# Linear $E\otimes e$ coupling: two sheets, a sign change, half-odd pseudorotation

## Result

An electronic doublet couples linearly, with strength $F>0$, to a doubly degenerate vibration of stiffness $K$, mass $M$ and coordinates $(Q_\theta,Q_\varepsilon)=\rho(\cos\varphi,\sin\varphi)$. Then:

- The potential sheets are $W_\pm=\tfrac12K\rho^2\pm F\rho$. They touch in a cone at $\rho=0$.
- The lower sheet has a circular trough of radius $\rho_0=F/K$ and depth $E_{JT}=\tfrac{1}{2}F^2/K$.
- A real electronic eigenstate, followed continuously once round the cone, returns with the opposite sign.
- For a deep trough the pseudorotation levels are $Bj^2$ with $B=\hbar^2/(2M\rho_0^2)$ and $j=\pm\tfrac12,\pm\tfrac32,\dots$

## Model and conventions

**Centre.** A Cu$^{2+}$ ion ($3d^9$, one hole) sits on a cation site of a rock-salt oxide such as MgO. Six oxygen neighbours form a regular octahedron.

Premises:

- The hole occupies the $e_g$ orbital pair. Other electronic states and the spin are left out.
- The ligands move in the $e_g$ vibration; the rest of the lattice is held fixed.
- The elastic energy is harmonic, and the coupling is linear in the displacements.

**Coordinates.** Let $d_{\pm x},d_{\pm y},d_{\pm z}$ be the outward radial displacements of the ligands. Define
$$Q_\theta=\frac{2d_z+2d_{-z}-d_x-d_{-x}-d_y-d_{-y}}{2\sqrt3},\qquad Q_\varepsilon=\frac{d_x+d_{-x}-d_y-d_{-y}}{2}.$$
The two patterns are orthonormal. They are even under inversion, so the central ion stays at rest. The kinetic energy is therefore $\tfrac12M(\dot Q_\theta^2+\dot Q_\varepsilon^2)$, with $M$ the mass of one oxygen atom.

**Electronic basis.** Take real orbitals $a\propto 3z^2-r^2$ and $b\propto-(x^2-y^2)$ at the undistorted octahedron. They do not depend on $Q$. In the order $(a,b)$,
$$\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

**Form of the coupling.** Write the linear term as $V_\theta Q_\theta+V_\varepsilon Q_\varepsilon$, with real symmetric $2\times2$ matrices.

1. The trace is a scalar linear in $Q$. No nonzero linear combination of $Q_\theta,Q_\varepsilon$ is invariant under the threefold rotations, so both traces vanish.
2. The reflection $x\leftrightarrow y$ reverses $Q_\varepsilon$ and $b$, and keeps $Q_\theta$ and $a$. Hence $V_\theta=F\sigma_z$ and $V_\varepsilon=G\sigma_x$.
3. One threefold rotation turns the pair $(Q_\theta,Q_\varepsilon)$ by $2\pi/3$. Because of the minus sign in $b$, it turns $(a,b)$ by $-2\pi/3$. With $R$ the matrix of the latter turn,
$$R\sigma_zR^{T}=-\tfrac12\sigma_z+\tfrac{\sqrt3}{2}\sigma_x .$$
Covariance requires $RV_\theta R^T=-\tfrac12V_\theta+\tfrac{\sqrt3}{2}V_\varepsilon$. Therefore $G=F$.

If $F$ comes out negative, reverse the signs of both coordinates. So $F>0$ is a convention.

**Hamiltonian.** With energies counted from the undistorted doublet,
$$H=-\frac{\hbar^2}{2M}\nabla^2+\tfrac12K\rho^2+F\rho\,(\cos\varphi\,\sigma_z+\sin\varphi\,\sigma_x),\tag{1}$$
$$\nabla^2=\partial_\rho^2+\frac1\rho\partial_\rho+\frac1{\rho^2}\partial_\varphi^2 .$$
Further symbols: $\omega=\sqrt{K/M}$ and $D=E_{JT}/(\hbar\omega)$.

## Route 1: degenerate perturbation theory, then motion on one sheet

**Step 1: secular problem.** Hold the nuclei at $(\rho,\varphi)$. The elastic term is common to both states. First-order degenerate theory diagonalises the coupling within the doublet:
$$\det\begin{pmatrix}F\rho\cos\varphi-\lambda&F\rho\sin\varphi\\F\rho\sin\varphi&-F\rho\cos\varphi-\lambda\end{pmatrix}=\lambda^2-F^2\rho^2=0 .$$
So $\lambda=\pm F\rho$ and $W_\pm=\tfrac12K\rho^2\pm F\rho$.

**Step 2: trough.** On the lower sheet $dW_-/d\rho=K\rho-F$ vanishes at $\rho_0=F/K$. Completing the square,
$$W_-=\tfrac12K(\rho-\rho_0)^2-\frac{1}{2}\frac{F^2}{K}.\tag{2}$$
The angle does not enter, so the minimum is a circle.

Step 2 is illustrated by a cut through both sheets along $Q_\theta$ at fixed $Q_\varepsilon=0$, where the coupling is diagonal and each curve belongs to one orbital, $a$ or $b$. At every $Q_\theta$ the higher curve is $W_+$ and the lower one $W_-$; they meet at the origin, the point of the cone. The two minima at $Q_\theta=\pm\rho_0$, both at $-E_{JT}$, are opposite points of the circular trough.

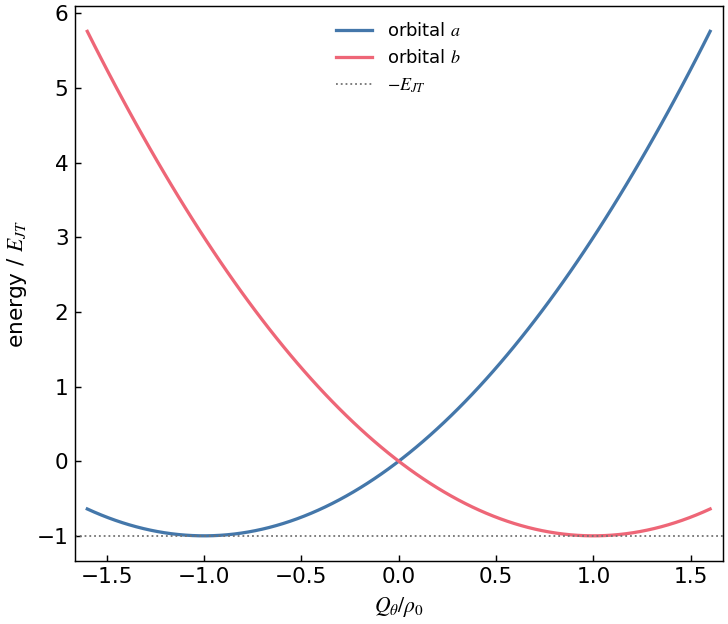

**Step 3: eigenvectors.** Half-angle formulas give
$$u_+=\begin{pmatrix}\cos\frac\varphi2\\ \sin\frac\varphi2\end{pmatrix},\qquad u_-=\begin{pmatrix}-\sin\frac\varphi2\\ \cos\frac\varphi2\end{pmatrix}.$$
Both are real, normalised and continuous in $\varphi$. Both obey
$$u_\pm(\varphi+2\pi)=-u_\pm(\varphi).$$

**Step 4: the sign is not a choice of labels.** Take three shapes on the loop, at $\varphi=0$, $2\pi/3$ and $4\pi/3$, with lower eigenvectors $u_1,u_2,u_3$. The product
$$\langle u_1|u_2\rangle\langle u_2|u_3\rangle\langle u_3|u_1\rangle=-\tfrac18\tag{3}$$
contains each vector twice, so reversing any one of them leaves it unchanged. Along a step $\Delta\varphi=2\pi/3$ the continuous vectors overlap by $\cos(\Delta\varphi/2)=\tfrac12>0$. Continuity thus makes the first two factors positive. The third is then negative: the vector carried on to the starting shape is $-u_1$.

On a closed loop that does not encircle $\rho=0$, $\varphi$ returns to its initial value without gaining $2\pi$. There the half-angle vectors return unchanged.

**Step 5: nuclear equation.** Put $\Psi=u_-(\varphi)\,\psi(\rho,\varphi)$ and project $H\Psi=E\Psi$ on $u_-$. The derivatives needed are
$$\partial_\varphi u_-=-\tfrac12u_+,\qquad\langle u_-|\partial_\varphi u_-\rangle=0,\qquad\langle u_-|\partial_\varphi^2u_-\rangle=-\tfrac14 .$$
The result is
$$-\frac{\hbar^2}{2M}\left[\partial_\rho^2+\frac1\rho\partial_\rho+\frac{\partial_\varphi^2-\frac14}{\rho^2}\right]\psi+W_-\psi=E\psi .$$

**Step 6: boundary condition.** $\Psi$ has single-valued components in the fixed basis $(a,b)$. Since $u_-$ changes sign, $\psi$ must too:
$$\psi(\rho,\varphi+2\pi)=-\psi(\rho,\varphi).$$
With $\psi=e^{ij\varphi}\chi(\rho)/\sqrt\rho$ this reads $e^{2\pi ij}=-1$, so $j$ is half-odd.

**Step 7: radial equation.** Removing $\sqrt\rho$ yields $+\tfrac14\rho^{-2}$ inside the bracket. The turning of $u_-$ yields $-\tfrac14\rho^{-2}$. They cancel:
$$-\frac{\hbar^2}{2M}\chi''+\frac{\hbar^2j^2}{2M\rho^2}\chi+W_-\chi=E\chi .\tag{4}$$

**Step 8: levels.** For a radial motion narrow compared with $\rho_0$, set $\rho=\rho_0$ in the centrifugal term and extend the oscillator (2) to the whole line. Then
$$E_{n,j}=-E_{JT}+\hbar\omega\left(n+\tfrac12\right)+\frac{\hbar^2j^2}{2M\rho_0^2},\qquad n=0,1,\dots\tag{5}$$
From $M\rho_0^2=2E_{JT}/\omega^2$ follows $B=(\hbar\omega)^2/(4E_{JT})=\hbar\omega/(4D)$.

**Consequence.** The lowest level in (5) has $j=\pm\tfrac12$ and is a doublet. The first pseudorotational step is $B(\tfrac94-\tfrac14)=2B$. A periodic $\psi$ in (4) would instead give integer $j$, a single lowest level and a first step $B$.

## Route 2: a variational trough, then conserved vibronic angular momentum

This route solves no secular equation and imposes no sign condition on a nuclear function.

**Step 1: energy of a trial state.** Take a real electronic state $c(\alpha)=(\cos\alpha,\sin\alpha)^T$. Its expectation values are $\langle\sigma_z\rangle=\cos2\alpha$ and $\langle\sigma_x\rangle=\sin2\alpha$. At fixed nuclei,
$$W(Q,\alpha)=\tfrac12K\rho^2+F\rho\cos(\varphi-2\alpha).\tag{6}$$

**Step 2: sheets.** By the Rayleigh–Ritz principle, the stationary values of the energy of a real symmetric matrix over real unit vectors are its eigenvalues. Stationarity of (6) in $\alpha$ at fixed $Q\neq0$ requires $\sin(\varphi-2\alpha)=0$, so the cosine is $\pm1$ and $W_\pm=\tfrac12K\rho^2\pm F\rho$.

**Step 3: trough.** Now hold the electronic state and let the nuclei relax. With $\mathbf n=(\cos2\alpha,\sin2\alpha)$,
$$W=\tfrac12K\left|\mathbf Q+\frac FK\mathbf n\right|^2-\frac{1}{2}\frac{F^2}{K}.$$
For each $\alpha$ the minimum is at $\mathbf Q=-(F/K)\mathbf n$, with energy $-\tfrac{1}{2}F^2/K$. As $\alpha$ runs, these points form the circle $\rho_0=F/K$.

**Step 4: sign change.** The relaxed shape depends on $2\alpha$. One turn of $\mathbf Q$ round the circle advances $\alpha$ by $\pi$, and
$$c(\alpha+\pi)=-c(\alpha).$$
The shape has returned; the real state has changed sign.

**Step 5: circular basis.** For the quantum levels return to (1), with both electronic states kept. Let $|\pm\rangle=(a\pm ib)/\sqrt2$. Then
$$\cos\varphi\,\sigma_z+\sin\varphi\,\sigma_x=e^{-i\varphi}|+\rangle\langle-|+e^{i\varphi}|-\rangle\langle+| .$$
Define
$$J=-i\partial_\varphi+\tfrac12\big(|+\rangle\langle+|-|-\rangle\langle-|\big).$$
The first coupling term lowers $-i\partial_\varphi$ by 1 and raises the electronic part by 1; the second does the reverse. The other terms of $H$ depend on $\varphi$ through $\partial_\varphi^2$ alone. Hence $[H,J]=0$.

**Step 6: values of $j$.** An eigenfunction of $J$ with eigenvalue $j$ is
$$\Psi=\frac1{\sqrt\rho}\left[f(\rho)e^{i(j-\frac12)\varphi}|+\rangle+g(\rho)e^{i(j+\frac12)\varphi}|-\rangle\right].$$
The states $|\pm\rangle$ are fixed, so both components are single-valued. Thus $j\mp\tfrac12$ are integers and $j$ is half-odd. Reversing $Q_\varepsilon$ and exchanging $|+\rangle$ with $|-\rangle$ leaves $H$ unchanged and takes $j$ to $-j$, so the levels of $j$ and $-j$ coincide.

**Step 7: coupled radial equations.** A component with angular number $m$ has centrifugal numerator $m^2-\tfrac14$. For $m=j\mp\tfrac12$ this is $j^2\mp j$:
$$\left[-\frac{\hbar^2}{2M}\partial_\rho^2+\frac{\hbar^2(j^2-j)}{2M\rho^2}+\tfrac12K\rho^2\right]f+F\rho\,g=Ef,$$
$$\left[-\frac{\hbar^2}{2M}\partial_\rho^2+\frac{\hbar^2(j^2+j)}{2M\rho^2}+\tfrac12K\rho^2\right]g+F\rho\,f=Eg .$$
Set $s=(f-g)/\sqrt2$ and $t=(f+g)/\sqrt2$. Then
$$\left[-\frac{\hbar^2}{2M}\partial_\rho^2+\frac{\hbar^2j^2}{2M\rho^2}+W_-\right]s-\frac{\hbar^2j}{2M\rho^2}\,t=Es,\tag{7}$$
$$\left[-\frac{\hbar^2}{2M}\partial_\rho^2+\frac{\hbar^2j^2}{2M\rho^2}+W_+\right]t-\frac{\hbar^2j}{2M\rho^2}\,s=Et .\tag{8}$$

**Step 8: deep-trough expansion.** Let $D$ be large at fixed $j$ and take the lowest radial state. At $\rho_0$ the sheets are $2F\rho_0=4E_{JT}$ apart. To leading order (8) gives $t=(Bj/4E_{JT})s$. Inserted in (7), this shifts the level by
$$-\frac{B^2j^2}{4E_{JT}}=-\frac{Bj^2}{(4D)^2}.$$
What remains of (7) is the oscillator (2) plus a centrifugal term. With $x=\rho-\rho_0$,
$$\frac{\hbar^2j^2}{2M\rho^2}=Bj^2\left(1-\frac{2x}{\rho_0}+\frac{3x^2}{\rho_0^2}-\dots\right).$$
In the oscillator ground state $\langle x\rangle=0$ and $\langle x^2\rangle=\hbar/(2M\omega)$, while $\rho_0^2=2D\hbar/(M\omega)$. So $3\langle x^2\rangle/\rho_0^2=3/(4D)$. The linear term acts in second order and gives $-B^2j^4/E_{JT}$, which is of relative order $D^{-2}$. Hence
$$E_j=-E_{JT}+\tfrac12\hbar\omega+Bj^2\left[1+\frac3{4D}+O(D^{-2})\right].\tag{9}$$
The leading term is the stated $\hbar^2j^2/(2M\rho_0^2)$.

## Numbers for a model centre

Take $M=$ 16 amu. Assumed parameters are $\hbar\omega=$ 40 meV and $F=$ 1.5 eV/Å. The results belong to this model, not to a measured Cu$^{2+}$ centre.

- Stiffness: $K=M\omega^2=$ 6.12 eV/Å$^2$.
- Trough radius: $\rho_0=$ 0.245 Å.
- Depth: $E_{JT}=$ 184 meV, so $D=$ 4.59.
- Vertical distance to the upper sheet at $\rho_0$: 735 meV.
- Pseudorotation constant: $B=$ 2.18 meV.

At a trough point with $Q_\varepsilon=0$, the two bonds along $z$ change by $\rho_0/\sqrt3=$ 0.141 Å in magnitude. The other four change by half as much, in the opposite sense.

**Diagonalisation of the full Hamiltonian.** In the sector $j>0$, use products of $|\pm\rangle$ with two-dimensional oscillator states. Let $A_+^\dagger$ and $A_-^\dagger$ create quanta of angular number $+1$ and $-1$. Then
$$\rho e^{i\varphi}=\sqrt{\frac{\hbar}{M\omega}}\,(A_+^\dagger+A_-).$$
Start from $|+\rangle$ with $j-\tfrac12$ quanta of the first kind and none of the second. Repeated coupling builds a chain $k=0,1,2,\dots$ that adds $+$ and $-$ quanta in turn. In units of $\hbar\omega$ the matrix is tridiagonal:
$$H_{kk}=k+j+\tfrac12,\qquad H_{k,k+1}=\sqrt{2D}\,c_k,$$
$$c_k^2=\begin{cases}\frac{k+1}2+j,&k\text{ even},\\ \frac{k+1}2,&k\text{ odd}.\end{cases}$$
The factor $\sqrt{2D}$ is $F\sqrt{\hbar/(M\omega)}/(\hbar\omega)$. The chain is cut after 60 states.

Lowest level of each sector, in meV above $-E_{JT}+\tfrac12\hbar\omega$:

| $j$ | $Bj^2$ | $Bj^2[1+3/(4D)]$ | diagonalisation |
|---|---|---|---|
| 1/2 | 0.544 | 0.633 | 0.667 |
| 3/2 | 4.90 | 5.70 | 5.70 |
| 5/2 | 13.6 | 15.8 | 14.8 |

The step from $j=\tfrac12$ to $j=\tfrac32$ is 5.03 meV by diagonalisation and 5.07 meV from (9).

A deeper trough, with assumed $D=$ 20, tests the expansion. The same step divided by $2B$ is 1.0380 by diagonalisation, against $1+3/(4D)=$ 1.0375.

## What each route assumes

**Shared premises.** An isolated electronic doublet, linear coupling, one harmonic $e$ vibration with equal stiffness and mass in both coordinates, and no spin. The angle-independent trough follows from these. The formula $Bj^2$ further requires large $D$ at fixed $j$.

**Route 1.**

- The sheets, the trough and the sign change need the nuclei as fixed parameters; no kinetic energy enters.
- The levels need the motion confined to the lower sheet. The dropped coupling to $u_+$ has magnitude $\hbar^2|j|/(2M\rho^2)$, since $\langle u_+|\partial_\varphi^2(u_-\psi)\rangle=-\partial_\varphi\psi$.
- The half-odd $j$ comes from the sign change of $u_-$ together with a single-valued total function. The diagonal term $-\tfrac14$ from the turning of $u_-$ must be kept to obtain $j^2$ in (4).

**Route 2.**

- The sheets and the trough need the Rayleigh–Ritz principle for a real symmetric matrix. The sign change follows from the double angle in (6).
- The half-odd $j$ needs $[H,J]=0$ and single-valued components in a fixed basis. It holds for any $D$ and does not assume motion on one sheet.
- Large $D$ enters in Step 8, where $t$ is eliminated and the centrifugal term is expanded about $\rho_0$.

**Where they meet.** Equation (7) without its $t$ term is equation (4). Route 1 places the half-integer in the boundary condition of a single nuclear function. Route 2 places it in the electronic part of $J$.